\section*{Conventions and result}

Hartree atomic units are used, with speed of light $c_0$, Condon--Shortley phases, $C^k_q=\sqrt{4\pi/(2k+1)}\,Y_{kq}$ and the scalar product $A^L\cdot B^L=\sum_M(-1)^MA^L_MB^L_{-M}$. The one-photon interaction of two electrons is taken in Feynman gauge, with real part $(1-\boldsymbol\alpha_1\cdot\boldsymbol\alpha_2)\cos(wr_{12})/r_{12}$. Its current part,
\begin{equation}
G_w=-\boldsymbol\alpha_1\cdot\boldsymbol\alpha_2\,\frac{\cos wr_{12}}{r_{12}},
\end{equation}
is the frequency-dependent Gaunt interaction, and $G_0$ is the Gaunt interaction. For an energy-conserving transition $cd\to ab$, the orbital energies fix $w=|E_a-E_c|/c_0$.

The orbitals and Dirac matrices are
\begin{equation}
\psi=\frac1r\begin{pmatrix}P\,\Omega_{\kappa m}\\ iQ\,\Omega_{-\kappa m}\end{pmatrix},\qquad
\boldsymbol\alpha=\begin{pmatrix}0&\boldsymbol\sigma\\ \boldsymbol\sigma&0\end{pmatrix},
\label{orb}
\end{equation}
with real $P,Q$. The spinor $\Omega_{\kappa m}$ couples $l$ and spin, in this order, to $j$, and $\kappa=\mp(j+\frac12)$ for $j=l\pm\frac12$. Magnetic quantum numbers are suppressed below. Since $\boldsymbol\sigma\cdot\hat{\mathbf r}\,\Omega_\kappa=-\Omega_{-\kappa}$, the angular elements obey $\langle-\kappa|C^L_M|-\kappa'\rangle=\langle\kappa|C^L_M|\kappa'\rangle$. The transition current is
\begin{equation}
\mathbf J_{ac}=\psi_a^\dagger\boldsymbol\alpha\psi_c=\frac{i}{r^2}\left(P_aQ_c\,\Omega^\dagger_{\kappa_a}\boldsymbol\sigma\Omega_{-\kappa_c}-Q_aP_c\,\Omega^\dagger_{-\kappa_a}\boldsymbol\sigma\Omega_{\kappa_c}\right).
\label{cur}
\end{equation}

\textbf{Operator form.} Let $X^{kL}=[C^k\otimes\alpha]^L$ and $s=(-1)^{k+L+1}$. For $r_1\ne r_2$,
\begin{equation}
G_w=-\sum_{k=0}^\infty\sum_{L=|k-1|}^{k+1}s\,g_k\,X^{kL}(1)\cdot X^{kL}(2),\qquad
g_k=-(2k+1)\,w\,j_k(wr_<)\,y_k(wr_>).
\label{op}
\end{equation}
Here $r_<$ and $r_>$ are the smaller and larger radius, and $j_k(x)$, $y_k(x)$ are spherical Bessel functions, with $y_0(x)=-\cos x/x$. Their power series give
\begin{equation}
g_k=\frac{r_<^k}{r_>^{k+1}}\sum_{\nu,\nu'\ge0}c_{\nu\nu'}(wr_<)^{2\nu}(wr_>)^{2\nu'},\qquad
c_{\nu\nu'}=\frac{(-1/4)^{\nu+\nu'}}{\nu!\,\nu'!\,(k+\frac32)_\nu(\frac12-k)_{\nu'}},
\label{ser}
\end{equation}
where $(x)_\nu$ is the rising factorial. At $w=0$, therefore, $g_k=r_<^k/r_>^{k+1}$.

\textbf{Matrix elements.} With electron 1 in $a,c$ and electron 2 in $b,d$,
\begin{equation}
\begin{aligned}
\langle ab|G_w|cd\rangle&=\sum_{k,L}s\,R^{kL}\sum_M(-1)^M\langle s\kappa_a|C^L_M|\kappa_c\rangle\langle s\kappa_b|C^L_{-M}|\kappa_d\rangle,\\
R^{kL}&=\int_0^\infty\!\!\int_0^\infty F^{kL}_{ac}(r_1)\,g_k\,F^{kL}_{bd}(r_2)\,dr_1\,dr_2 .
\end{aligned}
\label{me}
\end{equation}
In terms of $U_{ac}=P_aQ_c+Q_aP_c$ and $V_{ac}=P_aQ_c-Q_aP_c$,
\begin{equation}
\begin{aligned}
F^{LL}_{ac}&=-\frac{(\kappa_a+\kappa_c)U_{ac}}{\sqrt{L(L+1)}}, && L\ge1,\\
F^{L-1,L}_{ac}&=\frac{(\kappa_a-\kappa_c)U_{ac}-LV_{ac}}{\sqrt{L(2L-1)}}, && L\ge1,\\
F^{L+1,L}_{ac}&=\frac{(\kappa_a-\kappa_c)U_{ac}+(L+1)V_{ac}}{\sqrt{(L+1)(2L+3)}}, && L\ge0.
\end{aligned}
\label{F}
\end{equation}
The $L=k$ term has $s=-1$ and thus carries $-(\kappa_a+\kappa_c)(\kappa_b+\kappa_d)/[L(L+1)]$ times the integral of $U_{ac}\,g_L\,U_{bd}$. Reversing $\kappa$ changes $l$ by one, so parity requires $l_a+l_c+L$ odd for this term and even for $k=L\pm1$, and likewise for $b,d$. The triangle conditions on $(j_a,j_c,L)$ and $(j_b,j_d,L)$ make the sum finite.

\section*{First derivation: recoupling and rotation matrices}

Gegenbauer's addition theorem for the spherical wave $-w\,y_0(wr_{12})$ reads
\begin{equation}
\frac{\cos wr_{12}}{r_{12}}=\sum_k g_k\,C^k(1)\cdot C^k(2).
\label{add}
\end{equation}
Multiply by $\boldsymbol\alpha_1\cdot\boldsymbol\alpha_2=\sum_\mu(-1)^\mu\alpha_\mu(1)\alpha_{-\mu}(2)$ and insert $C^k_q\alpha_\mu=\sum_L\langle kq\,1\mu|LM\rangle X^{kL}_M$, with $M=q+\mu$, for each electron. The coefficient for electron 2 has reversed projections, and $\langle k,-q;1,-\mu|L,-M\rangle=s\langle kq\,1\mu|LM\rangle$. Orthogonality in $q,\mu$ then makes the two ranks equal and gives \eqref{op}.

By \eqref{cur}, the matrix elements require those of $S^{kL}=[C^k\otimes\sigma]^L$. Rotate the axes through the Euler angles $(\phi,\theta,0)$, so that the new $z$ axis is $\hat{\mathbf r}$, and mark spin states and components in this frame by a bar. With the rotation matrices $D$ defined so that $C^k_q=D^{k*}_{q0}$, the Clebsch--Gordan series gives
\begin{equation}
\begin{aligned}
\Omega_{\kappa m}&=\sqrt{\frac{2j+1}{8\pi}}\left(\eta\,D^{j*}_{m,1/2}\,\bar\chi_++D^{j*}_{m,-1/2}\,\bar\chi_-\right), & \eta&=-\operatorname{sgn}\kappa,\\
S^{kL}_M&=\sum_\mu u_\mu\,D^{L*}_{M\mu}\,\bar\sigma_\mu, & u_\mu&=\langle k0\,1\mu|L\mu\rangle .
\end{aligned}
\end{equation}
Here $u_{-1}=su_1$, $\bar\sigma_0\bar\chi_\pm=\pm\bar\chi_\pm$ and $\bar\sigma_{\pm1}\bar\chi_\mp=\mp\sqrt2\,\bar\chi_\pm$. Each angular integral has the form
\begin{equation}
\int D^j_{m\lambda}D^{L*}_{M\mu}D^{j'*}_{m'\lambda'}\,d\hat{\mathbf r}=\frac{4\pi}{2j+1}\langle j'm'\,LM|jm\rangle\langle j'\lambda'\,L\mu|j\lambda\rangle,\qquad \lambda=\lambda'+\mu .
\end{equation}
Define $t_0=\langle j'\frac12\,L0|j\frac12\rangle$ and $t_1=\langle j',-\frac12;L1|j\frac12\rangle$. Reversing all projections multiplies either by $\tau=(-1)^{j'+L-j}$. Summing over the spin states gives
\begin{equation}
\begin{aligned}
\langle\kappa|C^L_M|\kappa'\rangle&=W\,t_0\,(\tau+\eta\eta'),\qquad W=\frac12\sqrt{\frac{2j'+1}{2j+1}}\,\langle j'm'\,LM|jm\rangle,\\
\langle\kappa|S^{kL}_M|\kappa'\rangle&=W\left[u_0t_0(\eta\eta'-\tau)-\sqrt2\,u_1t_1(\eta-s\tau\eta')\right].
\end{aligned}
\label{hel}
\end{equation}
Apply the raising operator to the coupled state $|j,-\frac12\rangle$ and project on $\langle j'\frac12\,L0|$. This relates the two coefficients:
\begin{equation}
\sqrt{L(L+1)}\;t_1=\left(\tau|\kappa|-|\kappa'|\right)t_0 .
\end{equation}
Because $u_0=0$ for $s=-1$, both $\langle\kappa|S^{kL}_M|\kappa'\rangle$ and $\langle-s\kappa|C^L_M|\kappa'\rangle$ vanish unless $\tau=-s\eta\eta'$. In that case $\tau|\kappa|-|\kappa'|=\eta'(s\kappa+\kappa')$ and $\langle-s\kappa|C^L_M|\kappa'\rangle=-2s\eta\eta'Wt_0$, so
\begin{equation}
\langle\kappa|S^{kL}_M|\kappa'\rangle=\Lambda(\kappa,\kappa')\,\langle-s\kappa|C^L_M|\kappa'\rangle,\qquad
\Lambda=-u_0+\frac{\sqrt2\,u_1(\kappa+s\kappa')}{\sqrt{L(L+1)}} .
\end{equation}
The rank-one Clebsch--Gordan coefficients give
\begin{equation}
\begin{array}{c|ccc}
k&u_0&\sqrt2\,u_1&\Lambda\\ \hline
L&0&-1&\dfrac{\kappa'-\kappa}{\sqrt{L(L+1)}}\\[2ex]
L-1&\sqrt{\dfrac{L}{2L-1}}&\sqrt{\dfrac{L+1}{2L-1}}&\dfrac{\kappa+\kappa'-L}{\sqrt{L(2L-1)}}\\[2ex]
L+1&-\sqrt{\dfrac{L+1}{2L+3}}&\sqrt{\dfrac{L}{2L+3}}&\dfrac{\kappa+\kappa'+L+1}{\sqrt{(L+1)(2L+3)}}
\end{array}
\end{equation}
For $L=0$ the $u_1$ term is absent and a nonzero element has $\kappa+\kappa'=0$, so the last row still holds. Insertion in \eqref{cur} yields
\begin{equation}
r^2\!\int\psi_a^\dagger X^{kL}_M\psi_c\,d\hat{\mathbf r}=i\,F^{kL}_{ac}\,\langle s\kappa_a|C^L_M|\kappa_c\rangle,
\label{proj}
\end{equation}
where $F^{kL}_{ac}=P_aQ_c\Lambda(\kappa_a,-\kappa_c)-Q_aP_c\Lambda(-\kappa_a,\kappa_c)$, which is \eqref{F}. The factors $i$ of the two electrons cancel the minus sign of \eqref{op}, and \eqref{me} follows.

\section*{Second derivation: the field of a transition current}

Write the matrix element as the energy of one current in the potential of the other:
\begin{equation}
\langle ab|G_w|cd\rangle=-\int\mathbf J_{ac}\cdot\mathbf A\,d^3r,\qquad(\nabla^2+w^2)\mathbf A=-4\pi\mathbf J_{bd}.
\label{helm}
\end{equation}
The cosine kernel makes $\mathbf A$ the mean of the outgoing and incoming solutions, whose kernels are $e^{\pm iwr_{12}}/r_{12}$.

With $\boldsymbol\ell=-i\,\mathbf r\times\nabla$, the fields $\hat{\mathbf r}C^L_M$, $r\nabla C^L_M$ and $\boldsymbol\ell C^L_M$ form a complete orthogonal set on the sphere. Their squared norms are $4\pi/(2L+1)$ times $1$, $L(L+1)$ and $L(L+1)$. Hence the combinations
\begin{equation}
\begin{aligned}
\mathbf Z^{LL}_M&=\frac{\boldsymbol\ell C^L_M}{\sqrt{L(L+1)}},\qquad
\mathbf Z^{L-1,L}_M=\frac{(r\nabla+L\hat{\mathbf r})C^L_M}{\sqrt{L(2L-1)}},\\
\mathbf Z^{L+1,L}_M&=\frac{[r\nabla-(L+1)\hat{\mathbf r}]C^L_M}{\sqrt{(L+1)(2L+3)}}
\end{aligned}
\label{Z}
\end{equation}
are complete and orthogonal, and $\mathbf Z^{kL}_M$ has squared norm $4\pi/(2k+1)$. Its Cartesian components are spherical harmonics of order $k$. For the first field this holds because $\boldsymbol\ell$ commutes with $\boldsymbol\ell^2$. The other two are, up to powers of $r$, gradients of the harmonic functions $r^LC^L_M$ and $r^{-L-1}C^L_M$.

Equation \eqref{helm} therefore separates. The coefficients $A(r)$ and $J(r)$ of $\mathbf Z^{kL}_M$ in the potential and the current satisfy
\begin{equation}
\frac1{r^2}\frac{d}{dr}\left(r^2\frac{dA}{dr}\right)+\left[w^2-\frac{k(k+1)}{r^2}\right]A=-4\pi J .
\end{equation}
Its Green function is regular at the origin, outgoing or incoming at infinity, and has a jump $-1/r^2$ in slope at the source. For $w>0$, the Wronskian $j_ky_k'-j_k'y_k=1/x^2$ fixes it as $\pm iw\,j_k(wr_<)[j_k(wr_>)\pm iy_k(wr_>)]$. The mean of the two is $-w\,j_k(wr_<)y_k(wr_>)=g_k/(2k+1)$. For $w=0$, the solutions $r^k$ and $r^{-k-1}$ with the same jump give $r_<^k/[(2k+1)r_>^{k+1}]$. The resulting factor $4\pi/(2k+1)$ cancels the norm in the projection of the current:
\begin{equation}
\mathbf A(\mathbf r_1)=\sum_{kLM}\mathbf Z^{kL}_M(\hat{\mathbf r}_1)\int g_k\,\mathbf Z^{kL*}_M(\hat{\mathbf r}_2)\cdot\mathbf J_{bd}(\mathbf r_2)\,d^3r_2 .
\label{A}
\end{equation}
Since $\boldsymbol\ell$ is imaginary while $\hat{\mathbf r}$ and $\nabla$ are real, $\mathbf Z^{kL*}_M=s(-1)^M\mathbf Z^{kL}_{-M}$. Equation \eqref{A} holds for an arbitrary localized current, so it gives \eqref{op} with $\boldsymbol\alpha\cdot\mathbf Z^{kL}_M$ in place of $X^{kL}_M$. The gradient formula and the spherical components of $\boldsymbol\ell$ identify these two operators.

The projections of the current follow from Pauli algebra. For $C=C^L_M$,
\begin{equation}
\boldsymbol\sigma\cdot(\boldsymbol\ell C)=[\boldsymbol\sigma\cdot\boldsymbol\ell,C],\qquad
\boldsymbol\sigma\cdot(r\nabla C)=-(\boldsymbol\sigma\cdot\hat{\mathbf r})\,\boldsymbol\sigma\cdot(\boldsymbol\ell C),
\end{equation}
the second because $\hat{\mathbf r}\cdot\boldsymbol\ell C=0$ and $i\,\hat{\mathbf r}\times\boldsymbol\ell C=-r\nabla C$. With $\boldsymbol\sigma\cdot\boldsymbol\ell\,\Omega_\kappa=-(\kappa+1)\Omega_\kappa$ one obtains
\begin{equation}
\begin{aligned}
\langle\kappa|\boldsymbol\sigma\cdot\hat{\mathbf r}\,C|\kappa'\rangle&=-\langle-\kappa|C|\kappa'\rangle,\\
\langle\kappa|\boldsymbol\sigma\cdot(\boldsymbol\ell C)|\kappa'\rangle&=(\kappa'-\kappa)\langle\kappa|C|\kappa'\rangle,\\
\langle\kappa|\boldsymbol\sigma\cdot(r\nabla C)|\kappa'\rangle&=(\kappa+\kappa')\langle-\kappa|C|\kappa'\rangle .
\end{aligned}
\end{equation}
Applied to the two terms of \eqref{cur}, these give
\begin{equation}
\begin{aligned}
r^2\!\int\mathbf J_{ac}\cdot\hat{\mathbf r}\,C\,d\hat{\mathbf r}&=-iV_{ac}\langle\kappa_a|C|\kappa_c\rangle,\\
r^2\!\int\mathbf J_{ac}\cdot\boldsymbol\ell C\,d\hat{\mathbf r}&=-i(\kappa_a+\kappa_c)U_{ac}\langle-\kappa_a|C|\kappa_c\rangle,\\
r^2\!\int\mathbf J_{ac}\cdot r\nabla C\,d\hat{\mathbf r}&=i(\kappa_a-\kappa_c)U_{ac}\langle\kappa_a|C|\kappa_c\rangle .
\end{aligned}
\end{equation}
The combinations \eqref{Z} of these lines reproduce \eqref{proj} with the functions \eqref{F}. Substituting \eqref{A} in \eqref{helm} then gives \eqref{me}.

\section*{What each route assumes}

Both routes take a fixed real $w$ and orbitals of the form \eqref{orb}. The radial functions are smooth for $r>0$, vanish at the origin as a positive power of $r$ and decay exponentially. Neither route uses the radial Dirac equation, so the result holds for such orbitals in any central potential.

The first route assumes the addition theorem, which converges uniformly in the angles for $r_1\ne r_2$, and the algebra of rotation matrices. The sign $s$ comes from reversing projections in a Clebsch--Gordan coefficient, and the factors containing $\kappa$ come from the raising operator.

The second route assumes completeness of the vector harmonics and uniqueness of the Helmholtz solution under regularity and the radiation condition, or decay at infinity for $w=0$. The sign $s$ comes from complex conjugation, and the factors containing $\kappa$ come from the eigenvalues of $\boldsymbol\sigma\cdot\boldsymbol\ell$. It reaches \eqref{me} without the addition theorem or recoupling.

\section*{Example: $1s$--$2p_{3/2}$ exchange in B-like W$^{69+}$}

In the configuration $1s^22s^22p_{3/2}$, consider the first-order interaction of $v=2p_{3/2}$ with the closed shell $a=1s$. Summed over $m_a$, the direct Gaunt term reduces to $L=0$ and vanishes because $F^{10}_{aa}=0$. Since $F^{kL}_{av}=-sF^{kL}_{va}$, the exchange term is
\begin{equation}
E_G=-\sum_{m_a}\langle va|G_w|av\rangle=\sum_{k,L}d_L\iint F^{kL}_{va}(r_1)\,g_k\,F^{kL}_{va}(r_2)\,dr_1\,dr_2 .
\end{equation}
By \eqref{hel}, each allowed term has the weight $d_L=\sum_{M,m_a}|\langle s\kappa_v|C^L_M|\kappa_a\rangle|^2=(2j_a+1)t_0^2/(2j_v+1)$. For $\kappa_v=-2$ and $\kappa_a=-1$ the allowed pairs are $(k,L)=(0,1),(2,1),(2,2)$, with $d_1=1/3$ and $d_2=1/5$.

As a model, assume unscreened Dirac--Coulomb orbitals of a point nucleus with $Z=74$. Both are nodeless, with $\kappa=-n$ and $n=1,2$:
\begin{equation}
\begin{gathered}
P_n=N_nr^{\gamma_n}e^{-Zr/n},\qquad Q_n=-\rho_nP_n,\qquad E_n=c_0^2\gamma_n/n,\\
\gamma_n=\sqrt{n^2-Z^2/c_0^2},\qquad\rho_n=\frac{Z/c_0}{n+\gamma_n},\qquad
N_n^2=\frac{(2Z/n)^{2\gamma_n+1}}{(1+\rho_n^2)\,\Gamma(2\gamma_n+1)} .
\end{gathered}
\end{equation}
Each $F^{kL}_{va}$ is then a multiple of $f=P_1P_2=N_1N_2r^pe^{-\beta r}$, where $p=\gamma_1+\gamma_2$ and $\beta=3Z/2$. With $I_k(w)=\iint f(r_1)\,g_k\,f(r_2)\,dr_1dr_2$, the three pairs contribute in turn
\begin{equation}
E_G=\frac43\rho_1^2\,I_0+\frac1{30}(\rho_1-3\rho_2)^2\,I_2+\frac3{10}(\rho_1+\rho_2)^2\,I_2 .
\end{equation}
The moduli of the terms in the double sum of \eqref{ser} add up to at most a power times $e^{w(r_1+r_2)}$, so termwise integration is allowed for $w<\beta$. Setting $r_<=\xi r_>$ and integrating over $r_>$ and then $\xi$ gives
\begin{equation}
I_k=\frac{2N_1^2N_2^2}{\beta^{2p+1}}\sum_{\nu,\nu'}c_{\nu\nu'}\left(\frac w\beta\right)^{2\nu+2\nu'}\frac{\Gamma(x)}{2^x\,y}\;{}_2F_1\!\left(x,1;y+1;\tfrac12\right),
\end{equation}
with $x=2p+1+2\nu+2\nu'$ and $y=p+k+1+2\nu$.

The model has $\rho_1=0.293$, $\rho_2=0.138$ and $E_2-E_1=61.9$ keV, so that $w/\beta=0.150$. Summing to $\nu,\nu'=7$ gives these energies in eV:

\begin{center}
\begin{tabular}{lrr}
$(k,L)$ & $w=0$ & $w=(E_2-E_1)/c_0$\\ \hline
$(0,1)$ & 16.077 & 12.442\\
$(2,1)$ & 0.030 & 0.031\\
$(2,2)$ & 3.487 & 3.672\\ \hline
$E_G$ & 19.595 & 16.146
\end{tabular}
\end{center}

The finite frequency lowers the model's Gaunt exchange energy by 18 per cent. By \eqref{add}, the charge part of the interaction has the single exchange multipole $k=1$, with energy $-\frac13(1+\rho_1\rho_2)^2I_1(w)$. This differs from its Coulomb value at $w=0$ by -4.52 eV. Together, the two parts add 11.63 eV to the Coulomb exchange energy of the $2p_{3/2}$ electron with the $1s$ shell in this model.

The $k=0$ term falls ever further below its static value as the nuclear charge grows, and it outweighs the rise of the $k=2$ terms in the total $E_G$. The figure shows each of these energies at $w=(E_2-E_1)/c_0$ divided by its value at $w=0$, for the same unscreened orbitals and with the series for $I_k$ kept through order $w^4$. The vertical line marks tungsten, $Z=74$.

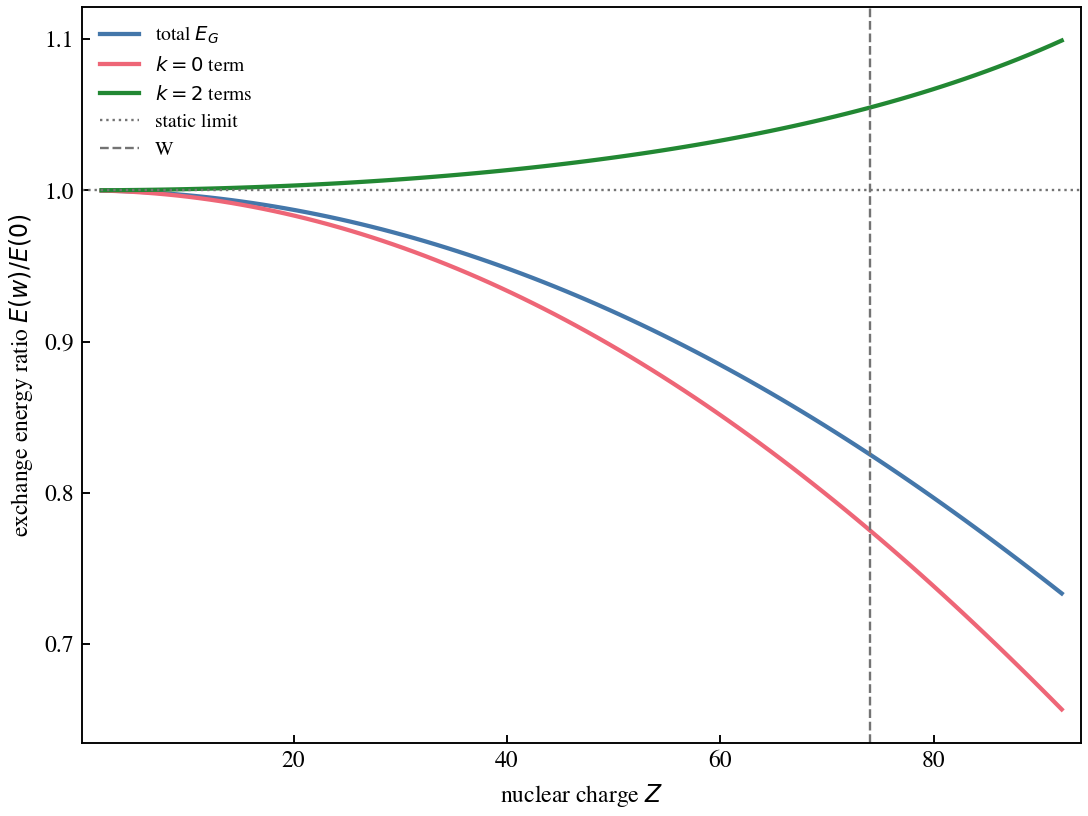

